\subsection*{Margin comments on the retention penalty of a permanent built-in field}

\paragraph{Conventions.}
The free layer is one macrospin with unit magnetization $\mathbf m$, saturation magnetization $M_s$, area $A$, thickness $t$ and volume $V=At$. Its net perpendicular anisotropy field, demagnetization included, is $B_k=\mu_0H_k>0$. A permanent field $B_x=\mu_0H_x$ points along $+x$, and $h=B_x/B_k$ with $0<h<1$. The spin polarization delivered by the current lies along $y$. The torque is purely damping-like, and thermal agitation is left out of the switching threshold. ``Up'' means $m_z>0$.

\paragraph{Problem 1: what the field does to the barrier.}
Find the energy barrier between up and down at zero current, and show that no path over the sphere avoids it.

\paragraph{Solution.}
In units of $\tfrac12M_sVB_k$ the energy is
\begin{equation}
e(\mathbf m)=-m_z^2-2h\,m_x .
\label{eq:energy}
\end{equation}
For fixed $m_x$ the energy is lowest when $m_y=0$, so that $m_z^2=1-m_x^2$ and $e=m_x^2-2hm_x-1$. The minimum lies at $m_x=h$, with $e_{\min}=-1-h^2$. There are two such wells, $m_z=\pm\sqrt{1-h^2}$.

Every path from up to down crosses the equator $m_z=0$. There $e=-2hm_x\ge-2h$, with equality at $\mathbf m=+\hat{\mathbf x}$. The path through the $xz$ plane reaches this bound and stays below it elsewhere, because $m_x^2-2hm_x-1$ rises from $m_x=h$ to $m_x=1$. The barrier is therefore
\begin{equation}
e_b=-2h-(-1-h^2)=(1-h)^2,\qquad
\Delta(h)=\frac{M_sVB_k}{2k_BT}\,(1-h)^2 .
\label{eq:barrier}
\end{equation}
The field lowers the barrier \emph{to} the fraction $(1-h)^2$ of its field-free value; the amount removed is $2h-h^2$.

\paragraph{Problem 2: why a static balance gives the critical current.}
A damping-like torque can in principle destabilize a state dynamically before its equilibrium disappears. Show that this does not happen in the present geometry.

\paragraph{Solution.}
Let $j=B_{\mathrm{DL}}/B_k$ be the reduced damping-like field, with the sign of the current chosen so that $j>0$ turns an up state towards $+x$. The total field in units of $B_k$ is
\begin{equation}
\mathbf b=(h,0,m_z)+j\,\hat{\mathbf y}\times\mathbf m .
\end{equation}
The Landau--Lifshitz--Gilbert equation with damping $\alpha>0$ and gyromagnetic ratio $\gamma>0$ becomes
\begin{equation}
\frac{d\mathbf m}{d\tau}=-\mathbf m\times\mathbf b-\alpha\,\mathbf m\times(\mathbf m\times\mathbf b),
\qquad \tau=\frac{\gamma B_k\,t_{\mathrm{time}}}{1+\alpha^2}.
\end{equation}
Write $\mathbf m=(\cos\psi\sin\theta,\ \sin\psi,\ \cos\psi\cos\theta)$. Here $\theta$ runs in the $xz$ plane from $z$ towards $x$, and $\psi$ measures the excursion towards $y$. The tangential field components are
\begin{align}
F_\theta&=h\cos\theta-\cos\psi\sin\theta\cos\theta+j\cos\psi,\\
F_\psi&=-\sin\psi\,(h\sin\theta+\cos\psi\cos^2\theta),
\end{align}
and the motion obeys
\begin{equation}
\cos\psi\,\dot\theta=F_\psi+\alpha F_\theta,\qquad
\dot\psi=-F_\theta+\alpha F_\psi .
\end{equation}
At $\psi=0$ an equilibrium requires
\begin{equation}
j=f(\theta)=\cos\theta\,(\sin\theta-h).
\label{eq:balance}
\end{equation}
Linearization about it gives the matrix
\begin{equation}
\begin{pmatrix}-\alpha a&-c\\ a&-\alpha c\end{pmatrix},\qquad
a=\cos2\theta+h\sin\theta,\qquad c=a+\sin^2\theta .
\end{equation}
Its trace is $-\alpha(a+c)$ and its determinant is $(1+\alpha^2)ac$. If $a>0$, then $c>0$ as well, the trace is negative and the determinant positive: the state is stable for every $\alpha>0$. Since $a=f'(\theta)$, stability ends where $f$ reaches its maximum, which is also where the equilibrium branch ends. The damping drops out of the threshold.

\paragraph{Problem 3: the critical current and its slope.}
Find the threshold $j_c(h)$ of the up state and expand it for small $h$. Then find the threshold of the down state for the same current direction.

\paragraph{Solution.}
With $s=\sin\theta$, the condition $a=0$ reads $1-2s^2+hs=0$. The left side equals $1-h^2>0$ at the rest position $s=h$ and $h-1<0$ at $s=1$. The product of the two roots is $-\tfrac12$, so one root is positive, and it lies between $h$ and $1$:
\begin{equation}
s_c=\frac{h+\sqrt{h^2+8}}{4},\qquad
j_c(h)=\sqrt{1-s_c^2}\,(s_c-h).
\label{eq:jc}
\end{equation}
At a maximum, the shift of $\theta_c$ does not contribute to the first derivative of $j_c$. Hence
\begin{equation}
\frac{dj_c}{dh}=\frac{\partial f}{\partial h}\bigg|_{\theta_c}=-\cos\theta_c .
\end{equation}
At $h=0$ the maximum sits at $\theta_c=\pi/4$, where $j_c=\tfrac12$ and the slope is $-1/\sqrt2$. A second derivative, with $ds_c/dh=\tfrac14$ at $h=0$, gives $d^2j_c/dh^2=\tfrac14$. Therefore
\begin{equation}
2j_c(h)=1-\sqrt2\,h+\tfrac14h^2+O(h^3).
\label{eq:jcseries}
\end{equation}

For the down state put $\theta=\pi+\varphi$. Equation \eqref{eq:balance} turns into $j=\cos\varphi\,(\sin\varphi+h)$, which is the up-state balance with $h$ replaced by $-h$. The down state thus survives up to $j_c(-h)$, and this exceeds $j_c(h)$. Between the two thresholds the up equilibrium is gone while the down equilibrium is stable. At $h=0$ this window closes, so the field is what distinguishes the two states.

\paragraph{Problem 4: current per unit barrier.}
Combine the two results for a field that is present during both writing and storage. What would change if the field acted during writing alone?

\paragraph{Solution.}
Let $J$ be the charge current density in the heavy-metal line and $\xi$ the damping-like torque efficiency. Then $B_{\mathrm{DL}}=\hbar\xi J/(2eM_st)$, and the threshold density is
\begin{equation}
J_c=\frac{2eM_st\,B_k}{\hbar\xi}\,j_c(h).
\end{equation}
Division by $\Delta$ from \eqref{eq:barrier} cancels $M_s$, $t$ and $B_k$:
\begin{equation}
\frac{J_c}{\Delta}=\frac{2e\,k_BT}{\hbar\xi A}\,R(h),\qquad
R(h)=\frac{2j_c(h)}{(1-h)^2}.
\label{eq:ratio}
\end{equation}
With $(1-h)^{-2}=1+2h+3h^2+O(h^3)$ and \eqref{eq:jcseries},
\begin{equation}
R(h)=1+(2-\sqrt2)\,h+\left(\tfrac{13}{4}-2\sqrt2\right)h^2+O(h^3).
\label{eq:R}
\end{equation}
The two slopes have different origins. The barrier loses $2h$ because the saddle has $m_x=1$ while the field-free well has $m_x=0$. The threshold loses $\sqrt2\,h$ because the critical state stands at $\pi/4$, where the field has the tangential component $h\cos(\pi/4)$.

If the field were absent during storage, the barrier would keep its field-free value and the ratio would be $2j_c(h)=1-\sqrt2\,h+\dots$, a gain. The permanence of the field turns this gain into a penalty.

\paragraph{Problem 5: paying the penalty.}
A designer restores the field-free barrier at fixed $A$, $T$, $\xi$, $M_s$ and $B_x$, either by a larger thickness at fixed $B_k$ or by a larger $B_k$ at fixed thickness. Find the rise of $J_c$ over the field-free cell in both cases.

\paragraph{Solution.}
Since $\Delta$ returns to its old value, \eqref{eq:ratio} says that $J_c$ rises by the factor $R$, taken at the \emph{final} reduced field.

\emph{Thicker layer.} The thickness grows by $(1-h)^{-2}$ and $h$ stays the same. The factor is $R(h)$.

\emph{Stronger anisotropy.} Let $B_k$ grow to $\kappa B_k$, so that the reduced field becomes $h'=h/\kappa$. The barrier is restored if
\begin{equation}
\kappa\left(1-\frac h\kappa\right)^2=1
\quad\Longrightarrow\quad
\kappa=\frac{1+2h+\sqrt{1+4h}}{2}.
\label{eq:kappa}
\end{equation}
The other root of the quadratic is smaller than $h$ and would give $h'>1$. The factor is
\begin{equation}
R(h/\kappa)=1+(2-\sqrt2)\,h-\tfrac34h^2+O(h^3).
\end{equation}
Both routes share the first-order penalty $(2-\sqrt2)h$ and part at second order.

The reduced field $h$, taken before any redesign, is varied in the plot of the threshold relative to the field-free cell, with $A$, $T$, $\xi$ and $M_s$ held fixed. Without redesign the threshold falls below the field-free value, whereas both routes that restore the barrier raise it above that value. They leave the first-order line on opposite sides, the thicker layer upwards and the stronger anisotropy downwards, so the thicker layer costs more current.

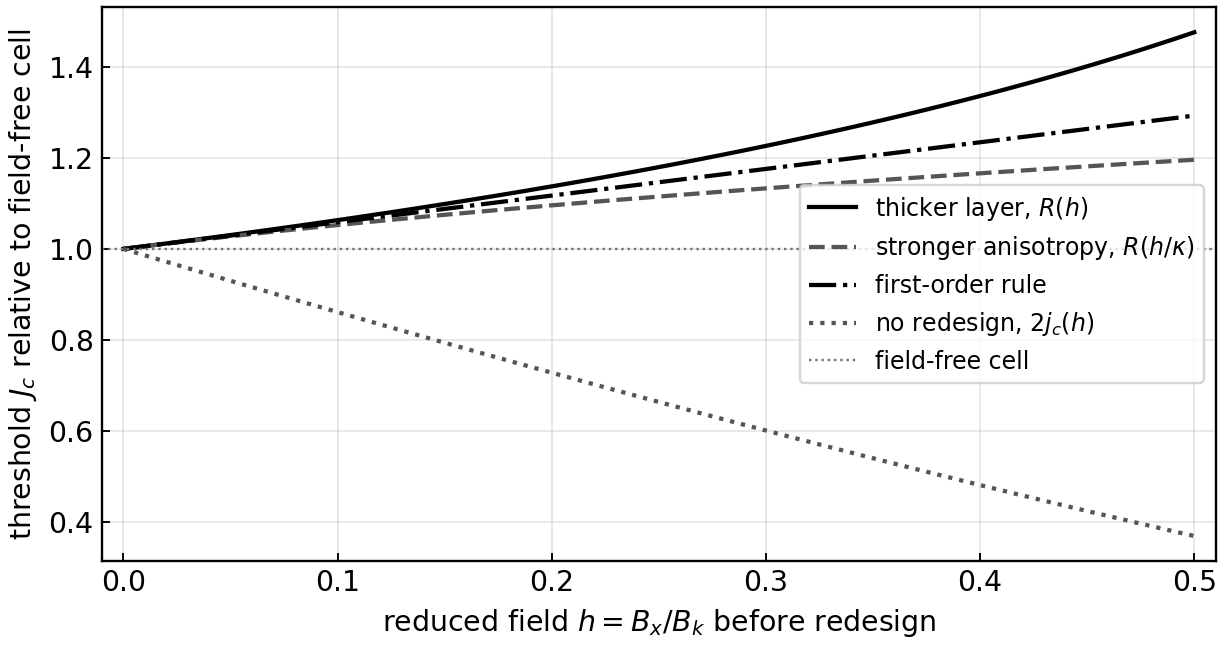

\paragraph{Problem 6: a CoFeB cell with a Co hard-mask magnet.}
The Co magnet in the hard mask gives a permanent in-plane field of 30 mT at a CoFeB free layer. Treat the cell as a model with these assumed parameters: $B_k=$ 300 mT, field-free barrier $\Delta_0=$ 70, cell diameter 50 nm and efficiency $\xi=$ 0.3. The temperature is 300 K. Find the loss of retention and the price of restoring it.

\paragraph{Solution.}
The reduced field is $h=$ 0.100. By \eqref{eq:barrier} the barrier falls from 70 to 56.7. Take the Arrhenius law $\tau_{\mathrm{ret}}=\tau_0e^{\Delta}$ and assume the same $\tau_0$ with and without the field. The retention time then shrinks by
\begin{equation}
\log_{10}e^{\Delta_0-\Delta}=\frac{\Delta_0}{\ln10}\,(2h-h^2),
\end{equation}
which is 5.78 decades.

Without the field, \eqref{eq:ratio} with $R=1$ gives a threshold density of 1.50 × 10¹² A/m$^2$. The table lists the threshold relative to this value. The last two rows restore the barrier by the two routes of Problem 5.

\begin{center}
\begin{tabular}{lccc}
Cell & reduced field & $\Delta$ & relative $J_c$\\
\hline
no built-in field & 0 & 70 & 1\\
field added, no redesign & 0.100 & 56.7 & 0.8612\\
thicker layer & 0.100 & 70 & 1.063\\
stronger anisotropy & 0.0839 & 70 & 1.052
\end{tabular}
\end{center}

The thicker layer needs 1.23 times the original thickness. The other route needs an anisotropy field of 357 mT. The first-order rule $1+(2-\sqrt2)h$ gives 1.059, which lies between the two restored values.

The second row taken alone suggests a saving, because the threshold has dropped. At equal retention the saving becomes a surcharge of 6.32 percent for the thicker layer and 5.23 percent for the stronger anisotropy. These figures belong to the model cell with the assumed parameters. The relative thresholds depend on $B_x/B_k$ alone, while the loss in decades also scales with $\Delta_0$.